\section*{The Anderson--Talman correlation function and its limits}

\subsection*{1. Premises and conventions}

A radiating atom of unperturbed frequency $\omega_0$ sits in a gas of perturbers of number density $n$. Frequencies are angular. The detuning is $\Omega=\omega-\omega_0$, so the red side of the line is $\Omega<0$. Complex powers take the principal branch.

\begin{itemize}
\item[(P1)] \emph{Adiabatic two-level radiator.} Perturbers induce no transitions and leave the amplitude $d_0$ of the transition dipole unchanged. A perturber at distance $r$ shifts the transition frequency by $u(r)=[V_{\rm up}(r)-V_{\rm low}(r)]/\hbar$, where $V_{\rm up}$ and $V_{\rm low}$ are its interaction energies with the two levels.
\item[(P2)] \emph{Additivity.} The shifts due to different perturbers add.
\item[(P3)] \emph{Straight classical paths.} In the frame of the radiator each perturber moves uniformly with speed $v$.
\item[(P4)] \emph{Independence.} The $N$ perturbers are independent of one another, each uniformly distributed over a volume $V$ whatever its direction of flight. We take $N,V\to\infty$ at fixed $n=N/V$.
\item[(P5)] \emph{Range.} The shift $u$ is real and continuous for $r>0$, and $|u(r)|\le Kr^{-p}$ with constants $K$ and $p>3$.
\item[(P6)] \emph{No other broadening.} Radiative decay and the Doppler effect are omitted. The profile $I(\Omega)$ is the power spectrum of the dipole, normalised to unit area.
\end{itemize}

\subsection*{2. From the phase to the profile}

By (P1) and (P2) the dipole is an oscillator of fixed amplitude and modulated frequency:
\begin{equation}
d(t)=d_0\exp\Big[-i\omega_0t-i\int_0^tU(t')\,dt'\Big],\qquad U(t)=\sum_{j=1}^Nu\big(r_j(t)\big).
\end{equation}
Free flight maps a uniform gas into a uniform gas, so $U(t)$ is a stationary process. Hence $\langle d(t+s)\,d^*(t)\rangle=|d_0|^2e^{-i\omega_0s}\,\Phi(s)$ is independent of $t$, with
\begin{equation}
\Phi(s)=\Big\langle\exp\Big[-i\int_0^sU(t)\,dt\Big]\Big\rangle .
\label{eq:phi}
\end{equation}
Stationarity also gives $\Phi(-s)=\Phi^*(s)$; from here on $s\ge0$. The Wiener--Khinchin theorem for a stationary process yields
\begin{equation}
I(\Omega)=\frac1\pi\,\mathrm{Re}\int_0^\infty e^{i\Omega s}\,\Phi(s)\,ds,\qquad
\Phi(s)=\int_{-\infty}^{\infty}I(\Omega)\,e^{-i\Omega s}\,d\Omega .
\label{eq:wk}
\end{equation}
Since $I\ge0$ and $\Phi(0)=1$, the profile is a probability density and $\Phi$ is its characteristic function. In this sign convention a constant shift $U$ puts the line at $\Omega=U$.

\subsection*{3. The average over perturbers}

The exponential in \eqref{eq:phi} is a product of factors $e^{-i\eta_j}$, one for each perturber. For a given perturber choose cylindrical coordinates centred on the radiator, with the axis along the velocity. Let $b$ be the impact parameter and $x$ the axial position at $t=0$. By (P3) the phase collected between $0$ and $s$ is
\begin{equation}
\eta(b,x,s)=\int_0^su\Big(\sqrt{b^2+(x+vt)^2}\Big)\,dt .
\label{eq:eta}
\end{equation}
The direction of flight drops out because $u$ is isotropic.

By (P4) the mean of the product is the product of the means, and the $N$ means are equal. In each, add and subtract unity:
\begin{equation}
\Phi(s)=\Big[\frac1V\int_Ve^{-i\eta}\,d^3r\Big]^N=\Big[1-\frac nN\int_V\big(1-e^{-i\eta}\big)\,d^3r\Big]^N .
\end{equation}
The last integral stays finite as $V\to\infty$. Indeed $|1-e^{-i\eta}|\le\min(2,|\eta|)$, and a perturber starting at $r>vs$ comes no closer than $r-vs$, so that
\begin{equation}
|\eta|\le Ks\,(r-vs)^{-p}.
\label{eq:major}
\end{equation}
This bound is integrable at large $r$ in three dimensions because $p>3$. Now use $(1-z/N)^N\to e^{-z}$ and $d^3r=2\pi b\,db\,dx$:
\begin{equation}
\boxed{\;\Phi(s)=e^{-ng(s)},\qquad g(s)=\int_0^\infty2\pi b\,db\int_{-\infty}^{\infty}dx\,\big[1-e^{-i\eta(b,x,s)}\big].\;}
\label{eq:AT}
\end{equation}
This is the Anderson--Talman correlation function. The function $g$ is a volume, fixed by the motion of a single perturber and independent of $n$. No expansion in the density was made, so overlapping collisions are included. From \eqref{eq:AT}, $g(0)=0$ and $\mathrm{Re}\,g\ge0$, hence $|\Phi|\le1$.

\subsection*{4. Short times: the static theory}

Let the displacement $vs$ tend to zero at fixed $s$. For each starting distance $r>0$, continuity of $u$ gives $\eta\to u(r)s$. The bound \eqref{eq:major}, taken at the largest speed considered, dominates the integrand for all smaller speeds. By dominated convergence
\begin{equation}
g(s)\to g_{\rm st}(s)=\int_0^\infty4\pi r^2\,\big[1-e^{-iu(r)s}\big]\,dr .
\label{eq:gst}
\end{equation}
The steps of Section 3, repeated for perturbers at rest, show that $\Phi_{\rm st}=e^{-ng_{\rm st}}$ equals $\langle e^{-iUs}\rangle$ with a time-independent $U$. This is the characteristic function of $U$, so \eqref{eq:wk} gives
\begin{equation}
I_{\rm st}(\Omega)=\Big\langle\delta\Big(\Omega-\sum_ju(r_j)\Big)\Big\rangle .
\end{equation}
The static profile is the probability density of the instantaneous shift. Section 7 shows for a power law that $s\to0$ at fixed $v$ leads to the same limit, and gives the time scale.

\subsection*{5. Long times: the linear asymptote}

Fix $b>0$ and $v>0$, and put $L=vs$. Define the phase collected before a perturber reaches $x$, the phase still to come, and their sum:
\begin{equation}
\phi_-(x)=\frac1v\int_{-\infty}^xu\,dx',\qquad
\phi_+(x)=\frac1v\int_x^{\infty}u\,dx',\qquad
\eta_\infty(b)=\phi_-+\phi_+ .
\end{equation}
Here $u$ is taken at $\sqrt{b^2+x'^2}$, and $\eta_\infty$ is the phase of a complete collision. The phase \eqref{eq:eta} becomes
\begin{equation}
\eta=\phi_-(x+L)-\phi_-(x)=\eta_\infty-\phi_-(x)-\phi_+(x+L).
\end{equation}
Split the integrand of \eqref{eq:AT} into three terms; multiplying out verifies the identity:
\begin{equation}
\begin{aligned}
1-e^{-i\eta}={}&\big[e^{-i\phi_-(x)}-e^{-i\phi_-(x+L)}\big]\\
&+\big[1-e^{-i\phi_-(x)}\big]\big[1-e^{-i\phi_+(x)}\big]\\
&-e^{-i\eta_\infty}\big[e^{i\phi_-(x)}-1\big]\big[e^{i\phi_+(x+L)}-1\big].
\end{aligned}
\label{eq:split}
\end{equation}

\paragraph{First term.} It is a function minus its translate. Integrated over $-X<x<X$, it leaves two end strips of length $L$:
\begin{equation}
\int_{-X}^{-X+L}e^{-i\phi_-}dx-\int_X^{X+L}e^{-i\phi_-}dx\;\longrightarrow\;L\,\big(1-e^{-i\eta_\infty}\big)\qquad(X\to\infty),
\end{equation}
because $\phi_-$ runs from $0$ to $\eta_\infty$. Its contribution to $g$ is therefore $(\gamma+i\Delta)s/n$, with real $\gamma$ and $\Delta$ defined by
\begin{equation}
\gamma+i\Delta=nv\int_0^\infty2\pi b\,db\,\big[1-e^{-i\eta_\infty(b)}\big].
\label{eq:gamma}
\end{equation}
The integral converges, since $|\eta_\infty|$ is bounded by a constant times $b^{1-p}$ and $p>3$. The real part contains $1-\cos\eta_\infty$, so $\gamma\ge0$; the imaginary part contains $\sin\eta_\infty$.

\paragraph{Second term.} It does not depend on $s$ and contributes the constant
\begin{equation}
g_0=\int_0^\infty2\pi b\,db\int_{-\infty}^\infty dx\,\big[1-e^{-i\phi_-(x)}\big]\big[1-e^{-i\phi_+(x)}\big].
\label{eq:g0}
\end{equation}
The integrand vanishes if either phase is zero. Thus $g_0$ comes from collisions in progress at an end of the time interval.

For convergence, let $\psi_\pm(x)$ be $\phi_\pm(x)$ computed with $Kr^{-p}$ in place of $u$ and capped at $2$. The modulus of the integrand is at most $\psi_-\psi_+$. For bounded $b$, one factor is at most $2$ and the other falls as $|x|^{1-p}$, which is integrable. For large $b$, the substitution $x=bt$ bounds $\int\psi_-\psi_+\,dx$ by a constant times $b^{3-2p}$, which is integrable against $b\,db$.

\paragraph{Third term.} Call its integral $R(s)$. The modulus of the integrand is at most $\psi_-(x)\,\psi_+(x+L)$. This product decreases to zero as $L$ grows and is dominated by its integrable value at $L=0$. Hence $R(s)\to0$ as $s\to\infty$.

The remainder is also integrable in time. With $x'=x+L$,
\begin{equation}
M\equiv\int_0^\infty|R(s)|\,ds\le\frac1v\int_0^\infty2\pi b\,db\iint_{x<x'}\psi_-(x)\,\psi_+(x')\,dx\,dx' .
\end{equation}
At bounded $b$ the extra integration turns the tails into $|x|^{2-p}$. At large $b$ the double integral falls at least as fast as $b^{4-2p}$. Both integrals converge for $p>3$, so $M$ is finite.

Collecting the three terms,
\begin{equation}
\boxed{\;g(s)=g_0+\frac{(\gamma+i\Delta)\,s}{n}+R(s),\qquad R(s)\to0\quad(s\to\infty).\;}
\label{eq:asym}
\end{equation}

\subsection*{6. The impact profile and its dispersion term}

Assume $\gamma>0$. Write $\theta=n\,\mathrm{Im}\,g_0$, and let $Y=\Omega-\Delta$ be the detuning from the shifted centre. Dropping $R$ in \eqref{eq:asym} defines
\begin{equation}
\Phi_{\rm imp}(s)=e^{-n\,\mathrm{Re}\,g_0}\,e^{-i\theta}\,e^{-(\gamma+i\Delta)s}.
\end{equation}
The time integral in \eqref{eq:wk} is then elementary:
\begin{equation}
\int_0^\infty e^{-(\gamma-iY)s}\,ds=\frac{\gamma+iY}{\gamma^2+Y^2}.
\end{equation}
Multiply by $e^{-i\theta}=\cos\theta-i\sin\theta$ and take the real part:
\begin{equation}
\boxed{\;I_{\rm imp}(\Omega)=\frac{e^{-n\,\mathrm{Re}\,g_0}\cos\theta}{\pi}\;\frac{\gamma+Y\tan\theta}{\gamma^2+Y^2}.\;}
\label{eq:imp}
\end{equation}
The even part is a Lorentzian of half width at half maximum $\gamma$, centred at $\Omega=\Delta$. The odd part is a dispersion curve of relative coefficient $\tan\theta=n\,\mathrm{Im}\,g_0+O(n^3)$. The red--blue asymmetry about the shifted centre is linear in $Y$:
\begin{equation}
\mathcal A(Y)=\frac{I_{\rm imp}(\Delta-Y)-I_{\rm imp}(\Delta+Y)}{I_{\rm imp}(\Delta-Y)+I_{\rm imp}(\Delta+Y)}=-\frac Y\gamma\tan\theta .
\label{eq:A}
\end{equation}

\paragraph{Error of dropping $R$.} Integrating $e^{-z}$ along the segment from $z_1$ to $z_2$ gives
\begin{equation}
|e^{-z_1}-e^{-z_2}|\le|z_1-z_2|\,\max\big(|e^{-z_1}|,|e^{-z_2}|\big).
\end{equation}
Apply this to $\Phi$ and $\Phi_{\rm imp}$, whose exponents differ by $nR$, and integrate over $s$. At every detuning,
\begin{equation}
|I-I_{\rm imp}|\le\frac{nM}{\pi}\,\max\big(1,e^{-n\,\mathrm{Re}\,g_0}\big).
\label{eq:err}
\end{equation}
Let $n\to0$ at fixed $u$ and $v$. The peak height approaches $1/(\pi\gamma)$ with $\gamma\propto n$, so the error is $O(n^2)$ of the peak. The dispersion term at $|Y|=\gamma$ is of first order in $n$ on the same scale. For $\mathrm{Im}\,g_0\ne0$ it is therefore the leading asymmetry of the line core.

\subsection*{7. Both limits for an inverse sixth power}

Take $u=-C/r^6$ with $C>0$, which satisfies (P5). With $x=bt$,
\begin{equation}
\eta_\infty=-\frac{C}{vb^5}\int_{-\infty}^\infty\frac{dt}{(1+t^2)^3}=-\Big(\frac{b_W}{b}\Big)^5,\qquad
b_W=\Big(\frac{3\pi C}{8v}\Big)^{1/5}.
\label{eq:bW}
\end{equation}
The Weisskopf radius $b_W$ is the impact parameter at which a collision gives unit phase. Define the collision time $\tau=b_W/v$ and the density parameter $\xi=nb_W^3$. Then $u\tau=-(8/3\pi)(b_W/r)^6$, so $ng(s)$ is $\xi$ times a function of $s/\tau$.

One integral serves for all that follows. For $0<k<m$ and $\mathrm{Re}\,z>0$, substitute $w=r^{-m}$ and integrate by parts:
\begin{equation}
\int_0^\infty kr^{k-1}\big(1-e^{-z/r^m}\big)\,dr=z\int_0^\infty w^{-k/m}e^{-zw}\,dw=\Gamma\Big(1-\frac km\Big)\,z^{k/m}.
\label{eq:lemma}
\end{equation}
The first and last members are continuous up to $\mathrm{Re}\,z=0$, so their equality extends to imaginary $z$.

\paragraph{Short times.} Equation \eqref{eq:gst} is the case $k=3$, $m=6$, $z=-iCs$:
\begin{equation}
ng_{\rm st}(s)=B\,(-is)^{1/2},\qquad B=\frac{4\pi}{3}\,n\sqrt{\pi C}.
\label{eq:B}
\end{equation}
To compare with the moving gas, measure positions in units of $r_s=(Cs)^{1/6}$. For a scaled starting position $\vec\rho$ and a direction of flight $\hat e$,
\begin{equation}
\eta=-\int_0^1\frac{dw}{|\vec\rho+\epsilon w\hat e|^6},\qquad
\epsilon=\frac{vs}{r_s}=\Big(\frac{3\pi}{8}\Big)^{1/6}\Big(\frac s\tau\Big)^{5/6}.
\end{equation}
Thus $g/r_s^3$ is a function of $\epsilon$, and by Section 4 it tends to the static value as $\epsilon\to0$. Hence $g/g_{\rm st}\to1$ as $s/\tau\to0$.

To invert $\Phi_{\rm st}$, use the Laplace integral
\begin{equation}
\int_0^\infty\frac{B}{2\sqrt\pi}\,y^{-3/2}\,e^{-B^2/4y}\,e^{-qy}\,dy=e^{-B\sqrt q},\qquad\mathrm{Re}\,q\ge0 .
\end{equation}
With $q=-is$ and $y=-\Omega$ this is the second relation in \eqref{eq:wk}. Therefore
\begin{equation}
I_{\rm st}(\Omega)=\frac{B}{2\sqrt\pi\,|\Omega|^{3/2}}\exp\Big(-\frac{B^2}{4|\Omega|}\Big)\quad(\Omega<0),\qquad I_{\rm st}=0\quad(\Omega>0).
\label{eq:levy}
\end{equation}

The static correlation function decays in a time of order $B^{-2}$, and $B^2\tau=(128\pi^2/27)\,\xi^2$. As $\xi\to\infty$ at fixed $B^2s$, the ratio $s/\tau$ tends to zero and $\Phi\to\Phi_{\rm st}$. By L\'evy's continuity theorem the distribution of $\Omega/B^2$ tends to that given by \eqref{eq:levy}. The weight of the line in any fixed interval of $\Omega/B^2$ thus tends to its static value as $\xi\to\infty$.

At any $\xi$, we have $\Phi=1-B(-is)^{1/2}[1+o(1)]$ as $s\to0$. This places $I$ in the normal domain of attraction of the stable law \eqref{eq:levy}, of index $1/2$. By Gnedenko's theorem on such domains, $I$ has the same asymptotic tail weight as that law:
\begin{equation}
W(y)\equiv\int_{-\infty}^{-y}I\,d\Omega\;\sim\;\frac{B}{\sqrt{\pi y}}=\frac{4\pi}{3}\,n\Big(\frac Cy\Big)^{1/2}\qquad(y\to\infty).
\label{eq:wing}
\end{equation}
The right side is the mean number of perturbers inside the radius $(C/y)^{1/6}$, at which a single perturber produces the shift $-y$.

\paragraph{Long times.} Equation \eqref{eq:gamma} is the case $k=2$, $m=5$, $z=-ib_W^5$ of \eqref{eq:lemma}:
\begin{equation}
\gamma+i\Delta=\pi\,\Gamma(3/5)\,e^{-i\pi/5}\,\frac\xi\tau,\qquad
\gamma\tau=3.78\,\xi,\qquad
\Delta\tau=-2.75\,\xi .
\label{eq:gD}
\end{equation}
For $g_0$ put $x=bt$ again. Then $\phi_-=f\eta_\infty$ and $\phi_+=(1-f)\,\eta_\infty$, where
\begin{equation}
f(t)=\frac{8}{3\pi}\int_{-\infty}^t\frac{dt'}{(1+t'^2)^3}
=\frac12+\frac1\pi\Big[\arctan t+\frac{t}{1+t^2}+\frac{2t}{3(1+t^2)^2}\Big].
\end{equation}
Write the integrand of \eqref{eq:g0} as
\begin{equation}
\big(1-e^{-if\eta_\infty}\big)+\big(1-e^{-i(1-f)\eta_\infty}\big)-\big(1-e^{-i\eta_\infty}\big).
\end{equation}
The measure is $2\pi b^2\,db\,dt$, and absolute convergence lets us integrate over $b$ first. Each of the three terms is the case $k=3$, $m=5$ of \eqref{eq:lemma}, with $z$ equal to $-ib_W^5$ times $f$, $1-f$ or $1$:
\begin{equation}
g_0=\frac{2\pi}{3}\,\Gamma(2/5)\,e^{-3\pi i/10}\,J\,b_W^3,\qquad
J=\int_{-\infty}^\infty\big[f^{3/5}+(1-f)^{3/5}-1\big]\,dt .
\end{equation}
The integrand of $J$ is positive and falls as $|t|^{-3}$. Quadrature gives $J=0.655$, so
\begin{equation}
n\,\mathrm{Re}\,g_0=1.79\,\xi,\qquad\theta=n\,\mathrm{Im}\,g_0=-2.46\,\xi .
\label{eq:theta}
\end{equation}
Both $\Delta$ and $\theta$ are negative. For small $\xi$ the core moves to the red, and by \eqref{eq:A} its red flank is the stronger.

By scaling, $M$ is a pure number times $b_W^3\tau$. For small $\xi$, the bound \eqref{eq:err} divided by the Lorentzian is then of order $(\gamma^2+Y^2)\tau^2$. The dispersion term divided by the Lorentzian is $Y\tan\theta/\gamma$, of order $|Y|\tau$. The range of \eqref{eq:imp} is thus $\xi\ll1$ and $|Y|\tau\ll1$.

\subsection*{8. Illustration: Lyman $\alpha$ in a cool white dwarf}

Take a layer of atomic hydrogen at $T=6000$ K with $n=10^{20}\ \mathrm{cm^{-3}}$ and atomic mass $m_{\rm H}=1.008$ amu. The Bohr formula for the transition $2\to1$, with electron and proton masses $m_e$ and $m_p$ and the hartree $E_h$, gives
\begin{equation}
\hbar\omega_0=\frac38\,\frac{E_h}{1+m_e/m_p},\qquad\lambda_0=\frac{2\pi c}{\omega_0}=122\ \mathrm{nm}.
\end{equation}

Model the interaction by the single curve $u=-C/r^6$ with an assumed coefficient $\hbar C=200\,E_ha_0^6$, where $a_0$ is the Bohr radius. The model contains no resonant exchange of excitation between the like atoms, an $r^{-3}$ interaction that (P5) excludes. The widths, shifts and weights below are those of this model.

For $v$ take the Maxwellian mean relative speed, with reduced mass $\mu=m_{\rm H}/2$:
\begin{equation}
v=\sqrt{\frac{8k_BT}{\pi\mu}}=15.9\ \mathrm{km\,s^{-1}}.
\end{equation}
Equation \eqref{eq:bW} then gives $b_W=0.423$ nm, $\tau=26.6$ fs and $\xi=0.00755$. Since $\xi\ll1$, the core has the form \eqref{eq:imp} for $\hbar|Y|\ll\hbar/\tau=24.7$ meV.

\paragraph{Width and shift.} From \eqref{eq:gD},
\begin{equation}
\hbar\gamma=0.706\ \mathrm{meV},\qquad\hbar\Delta=-0.513\ \mathrm{meV}.
\end{equation}
To first order in $\Omega/\omega_0$, the wavelength changes by $-\lambda_0\Omega/\omega_0$. The half width is then $8.42$ pm, and the shift is $6.12$ pm toward longer wavelengths.

\paragraph{Asymmetry.} From \eqref{eq:theta}, $e^{-n\,\mathrm{Re}\,g_0}=0.987$ and $\theta=-0.0186$. Equation \eqref{eq:A} gives a red excess $\mathcal A=1.86\,\%$ at $Y=\gamma$. At $Y=3\gamma$, where $Y\tau=0.0857$, it is $5.58\,\%$.

\paragraph{Red wing.} Take $y=10/\tau$, that is $\hbar y=0.247$ eV, or a wavelength $2\pi c/(\omega_0-y)=125$ nm. A single perturber produces this shift at $r=0.280$ nm. The leading term \eqref{eq:wing} places $0.921\,\%$ of the model's line strength at detunings $\Omega<-y$.

The passage from the impact core to the static wing is seen by plotting \eqref{eq:imp} and \eqref{eq:levy} on the red side of the line, for this layer with $T=6000$ K and $\xi=0.00755$. The impact form holds well below $\hbar/\tau=24.7$ meV and the static form well above it, but both are drawn over the whole range. The Lorentzian part alone falls as $|\Omega|^{-2}$ and drops below the $|\Omega|^{-3/2}$ static wing, whereas with the dispersion term the impact profile nearly meets the static one around $|\Omega|=1/\tau$.

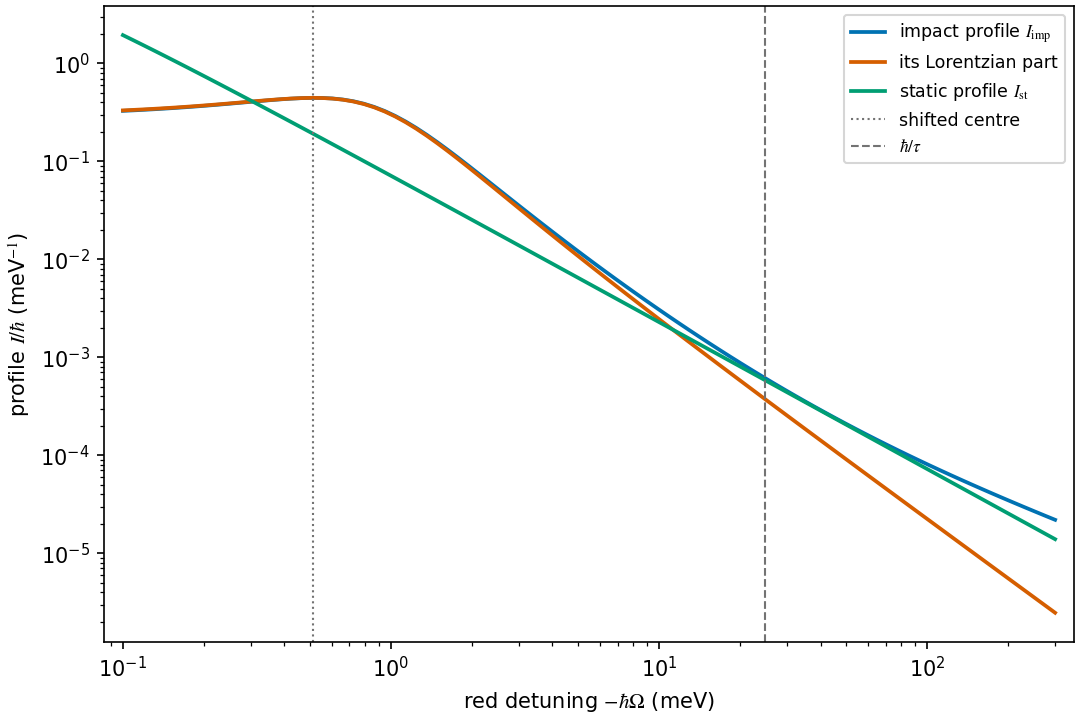

